# Radical scavenging limit of CF4 pyrolysis

A CF4 molecule that splits in a hot gas is destroyed only if its fragments are removed before they recombine. For the reversible split

$$\mathrm{CF_4 \rightleftharpoons CF_3 + F}$$

with first-order removal of both fragments, the steady net rate of CF4 loss is

$$r=\frac{s_F s_C}{2k_r}\left[\sqrt{1+\frac{4k_rk_d[\mathrm{CF_4}]}{s_Fs_C}}-1\right].$$

This page derives the rate, its two limits, its reaction order and its response to each scavenger, and then applies it to a model lean flame.

## Premises and conventions

Concentrations are numbers of molecules per volume. Write $C=[\mathrm{CF_4}]$, $x=[\mathrm{CF_3}]$ and $y=[\mathrm{F}]$. All rates count events per volume and time.

1. The gas is well mixed, at fixed temperature and pressure, so the rate coefficients are constants.
2. Dissociation runs at the rate $k_dC$, and recombination at the rate $k_rxy$.
3. Scavenging removes F at the rate $s_Fy$ and CF3 at the rate $s_Cx$. Both steps are irreversible, and the scavenger concentrations are held fixed. The frequencies $s_F$ and $s_C$ are therefore constants with the unit of inverse time.
4. The supply of CF4 holds $C$ fixed. Transport of radicals into or out of the gas is left out.
5. No other reaction makes or consumes CF4, CF3 or F.

All of $k_d$, $k_r$, $s_F$, $s_C$ and $C$ are positive.

In a flame, premise 3 can be met by steam acting on F and by hydroxyl acting on CF3:

$$\mathrm{F+H_2O\to HF+OH},\qquad \mathrm{CF_3+OH\to CF_2O+HF}.$$

With rate coefficients $k_W$ and $k_{OH}$ for these steps, the frequencies are

$$s_F=k_W[\mathrm{H_2O}],\qquad s_C=k_{OH}[\mathrm{OH}].$$

Adding the two steps to the dissociation gives the overall change

$$\mathrm{CF_4+H_2O\to CF_2O+2\,HF}.$$

The rate $r$ counts the loss of CF4. It says nothing about the later fate of CF2O.

## Step 1: radical balances

Each dissociation makes one CF3 and one F, and each recombination consumes one of each. Hence

$$\frac{dx}{dt}=k_dC-k_rxy-s_Cx,$$

$$\frac{dy}{dt}=k_dC-k_rxy-s_Fy.$$

The net rate of CF4 loss is dissociation minus recombination:

$$r=k_dC-k_rxy.$$

In the steady state both time derivatives vanish, so the two balances give

$$r=s_Cx=s_Fy.$$

The two radicals are scavenged at equal rates, but their concentrations differ unless $s_F=s_C$:

$$x=\frac{r}{s_C},\qquad y=\frac{r}{s_F}.$$

The radical with the smaller scavenging frequency has the larger concentration.

For the steam and hydroxyl steps, this equality also means that hydroxyl is made by the first step as fast as it is consumed by the second.

## Step 2: one equation for the net rate

Insert these concentrations into the definition of $r$:

$$r=k_dC-\frac{k_r}{s_Fs_C}r^2.$$

Rearranged, this is a quadratic equation:

$$\frac{k_r}{s_Fs_C}r^2+r-k_dC=0.$$

The product of its roots is $-k_dCs_Fs_C/k_r$, which is negative. One root is therefore positive and the other negative. Since $r=s_Cx$ and a concentration cannot be negative, the positive root is the required one:

$$r=\frac{s_Fs_C}{2k_r}\left[\sqrt{1+\frac{4k_rk_dC}{s_Fs_C}}-1\right].$$

This is the stated result.

## Step 3: the steady state is reached

A steady solution describes the gas if the radical concentrations settle to it. They do so from any non-negative starting values, for the following reasons.

- **The concentrations stay non-negative.** At $x=0$ the first balance gives $dx/dt=k_dC>0$, and at $y=0$ the second gives $dy/dt=k_dC>0$.
- **They stay bounded.** Dropping the recombination loss gives $dx/dt\le k_dC-s_Cx$ and $dy/dt\le k_dC-s_Fy$.
- **They cannot cycle.** The divergence of the flow in the $(x,y)$ plane is $-(k_ry+s_C+k_rx+s_F)$, which is negative throughout the quadrant. Bendixson's criterion then excludes closed orbits and loops that return to a steady point.
- **There is one steady point.** Step 2 found a single positive root.

By the Poincaré–Bendixson theorem, every such trajectory tends to that point.

The linearised balances agree. Their matrix at the steady point is

$$J=-\begin{pmatrix}k_ry+s_C&k_rx\\k_ry&k_rx+s_F\end{pmatrix}.$$

Its trace is negative. Its determinant is

$$\det J=s_Fs_C+k_r(s_Cx+s_Fy)=s_Fs_C+2k_rr.$$

Inserting $r$ from Step 2 gives

$$\det J=s_Fs_C\sqrt{1+\frac{4k_rk_dC}{s_Fs_C}}>0.$$

A negative trace and a positive determinant mean that small deviations decay.

## Step 4: dimensionless form

Two dimensionless quantities carry the whole result:

$$\beta=\frac{k_rk_dC}{s_Fs_C},\qquad \eta=\frac{r}{k_dC}.$$

The recombination number $\beta$ compares recombination with scavenging. The escape fraction $\eta$ is the ratio of net to gross dissociation. Dividing the quadratic equation by $k_dC$ gives

$$\beta\eta^2+\eta=1.$$

Its positive root is $\eta=(\sqrt{1+4\beta}-1)/(2\beta)$. Multiplying numerator and denominator by $\sqrt{1+4\beta}+1$ turns this into

$$\eta=\frac{2}{1+\sqrt{1+4\beta}}.$$

The fraction $\eta$ falls steadily as $\beta$ rises. It equals one half when $\sqrt{1+4\beta}=3$, that is, at $\beta=2$. At that point recombination undoes half of the dissociation events.

## Step 5: the two limits

**Strong scavenging, $\beta\to0$.** The square root tends to 1, so $\eta\to1$ and

$$r\to k_dC.$$

The rate is first order in CF4 and independent of the scavengers. Dissociation sets the pace. The equation $\beta\eta^2+\eta=1$ also bounds the departure from this limit:

$$1-\eta=\beta\eta^2<\beta.$$

**Weak scavenging, $\beta\to\infty$.** Now $\sqrt{1+4\beta}$ grows as $2\sqrt\beta$, so $\eta\sqrt\beta\to1$. The rate approaches

$$r_{1/2}=\frac{k_dC}{\sqrt\beta}=\sqrt{\frac{s_Fs_Ck_dC}{k_r}}.$$

This rate is half order in CF4. The reason is visible in the radical concentrations. When nearly all dissociation is undone, $xy$ is close to $k_dC/k_r$. The ratio $x/y=s_F/s_C$ is fixed, so each concentration scales as $\sqrt C$, and so does the scavenging rate.

The full rate relates to this limit in a simple way. Since $\beta\eta^2=1-\eta$,

$$\frac{r}{r_{1/2}}=\eta\sqrt\beta=\sqrt{1-\eta}.$$

Both limiting laws are therefore upper bounds: $r<k_dC$ and $r<r_{1/2}$.

"Weak" refers to the product $s_Fs_C$ measured against $k_rk_dC$. Diluting CF4 at fixed scavenger concentrations lowers $\beta$ and moves the rate towards first order.

## Step 6: reaction order and sensitivity to scavengers

The local reaction order is $n=\partial\ln r/\partial\ln C$, with all other parameters fixed. Differentiate the equation

$$k_dC=r+\frac{k_r}{s_Fs_C}r^2$$

with respect to $\ln C$:

$$k_dC=nr\left(1+\frac{2k_rr}{s_Fs_C}\right).$$

Here $k_rr/(s_Fs_C)=\beta\eta=(1-\eta)/\eta$. Dividing by $r$ and using $k_dC/r=1/\eta$ gives

$$\frac1\eta=n\,\frac{2-\eta}{\eta},\qquad\text{so}\qquad n=\frac{1}{2-\eta}.$$

As $\eta$ runs from 1 to 0, the order runs from 1 to 1/2. At $\eta=1/2$ it is 2/3.

Differentiating the same equation with respect to $\ln s_F$ at fixed $C$ gives

$$0=\frac{\partial\ln r}{\partial\ln s_F}\left(1+\frac{2k_rr}{s_Fs_C}\right)-\frac{k_rr}{s_Fs_C}.$$

With the same substitution,

$$\frac{\partial\ln r}{\partial\ln s_F}=\frac{1-\eta}{2-\eta}=1-n.$$

The rate depends on $s_F$ and $s_C$ through their product alone, so the sensitivity to $s_C$ is the same. A given relative increase in either frequency has the same effect. Under strong scavenging the sensitivity tends to 0, and under weak scavenging it tends to 1/2.

## Step 7: scavenging that gives fluorine back

Premise 5 excludes a CF3 removal step that releases F. Oxygen atoms acting through

$$\mathrm{CF_3+O\to CF_2O+F}$$

would break it. Let such a step contribute the frequency $s_O$, and let hydroxyl contribute $s_H$. Then $s_C=s_H+s_O$, and a share $\varphi=s_O/s_C$ of the scavenged CF3 returns one F. The steady balances become

$$r=s_Cx,\qquad s_Fy=r+\varphi s_Cx=(1+\varphi)r.$$

The definition $r=k_dC-k_rxy$ is unchanged, and $y=(1+\varphi)r/s_F$. The derivation in Step 2 therefore goes through with the replacement

$$s_F\to\frac{s_F}{1+\varphi}.$$

The product that governs recombination is now

$$\frac{s_Fs_C}{1+\varphi}=s_F\frac{(s_H+s_O)^2}{s_H+2s_O}=s_F\left(s_H+\frac{s_O^2}{s_H+2s_O}\right).$$

Adding the oxygen-atom step at fixed $s_H$ and $s_F$ thus raises the net rate. For $s_O\ll s_H$ the gain in the product is of second order in $s_O$: the faster loss of CF3 is offset, to first order, by the returned F.

## Numerical illustration: a model lean flame

Take a flame zone at 2000 K and 100 kPa that contains 1 % CF4, 10 % steam and 0.1 % hydroxyl by mole. Steam removes F and hydroxyl removes CF3. Oxygen-atom attack is left out, so $\varphi=0$.

The rate coefficients are assumed model parameters:

| Parameter | Assumed value |
|---|---|
| $k_d$ | 10 s⁻¹ |
| $k_r$ | 10⁻¹¹ cm³ s⁻¹ |
| $k_W$ | 2 × 10⁻¹¹ cm³ s⁻¹ |
| $k_{OH}$ | 10⁻¹¹ cm³ s⁻¹ |

The ideal-gas number density $p/(k_BT)$ is 3.62 × 10¹⁸ cm⁻³. Multiplying by the mole fractions and rate coefficients gives:

- $C$ = 3.62 × 10¹⁶ cm⁻³
- $s_F$ = 7.24 × 10⁶ s⁻¹
- $s_C$ = 3.62 × 10⁴ s⁻¹
- $\beta$ = 1.38 × 10⁻⁵

The net rate is $r$ = 3.62 × 10¹⁷ cm⁻³ s⁻¹. The steady radical concentrations are 1.00 × 10¹³ cm⁻³ for CF3 and 5.00 × 10¹⁰ cm⁻³ for F. Recombination undoes a fraction $1-\eta$ = 1.38 × 10⁻⁵ of the dissociation events, so this model flame lies in the first-order limit.

To follow the crossover, multiply the steam and hydroxyl concentrations by a common factor $f$. Temperature, pressure, $C$ and the rate coefficients stay fixed, with inert gas replacing the scavengers. Both frequencies scale as $f$, so $\beta$ scales as $f^{-2}$.

| $f$ | $\beta$ | $\eta$ | $r$ in cm⁻³ s⁻¹ | order $n$ |
|---|---|---|---|---|
| 1 | 1.38 × 10⁻⁵ | 0.99999 | 3.62 × 10¹⁷ | 0.99999 |
| 0.01 | 0.138 | 0.89051 | 3.22 × 10¹⁷ | 0.90132 |
| 0.001 | 13.8 | 0.23534 | 8.52 × 10¹⁶ | 0.56668 |
| 0.0001 | 1380 | 0.02655 | 9.62 × 10¹⁵ | 0.50673 |

The escape fraction reaches one half at $\beta=2$, which corresponds to $f$ = 0.00263. In the last row the rate is 0.987 times the half-order law $r_{1/2}$. In the first row, more scavenger can raise the rate by at most the fraction $(1-\eta)/\eta$ = 1.38 × 10⁻⁵. A larger gain at the same CF4 concentration requires a larger $k_d$.

The full rate $r$ is compared with its two limiting laws, $r_{1/2}$ and $k_dC$, as the factor $f$ scales the model flame's 10 % steam and 0.1 % hydroxyl together. Temperature (2000 K), pressure (100 kPa), the CF4 content (1 %) and the rate coefficients stay fixed. The full rate lies below both laws, following $r_{1/2}$ at small $f$ and levelling off towards $k_dC$ at large $f$.

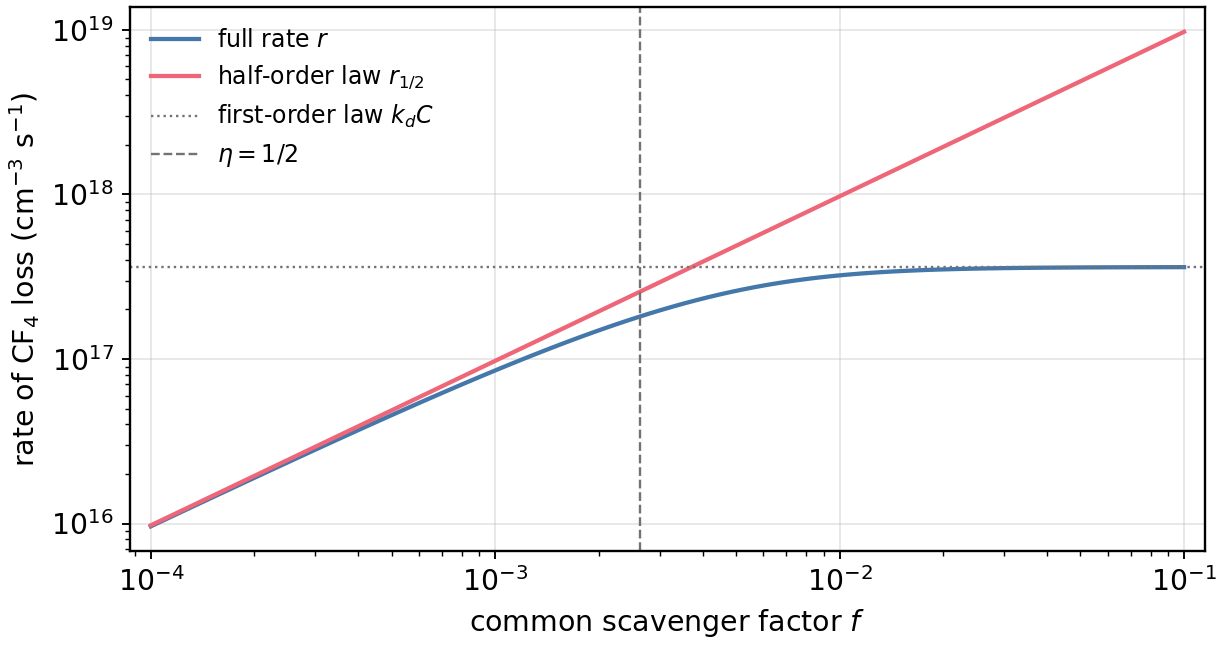

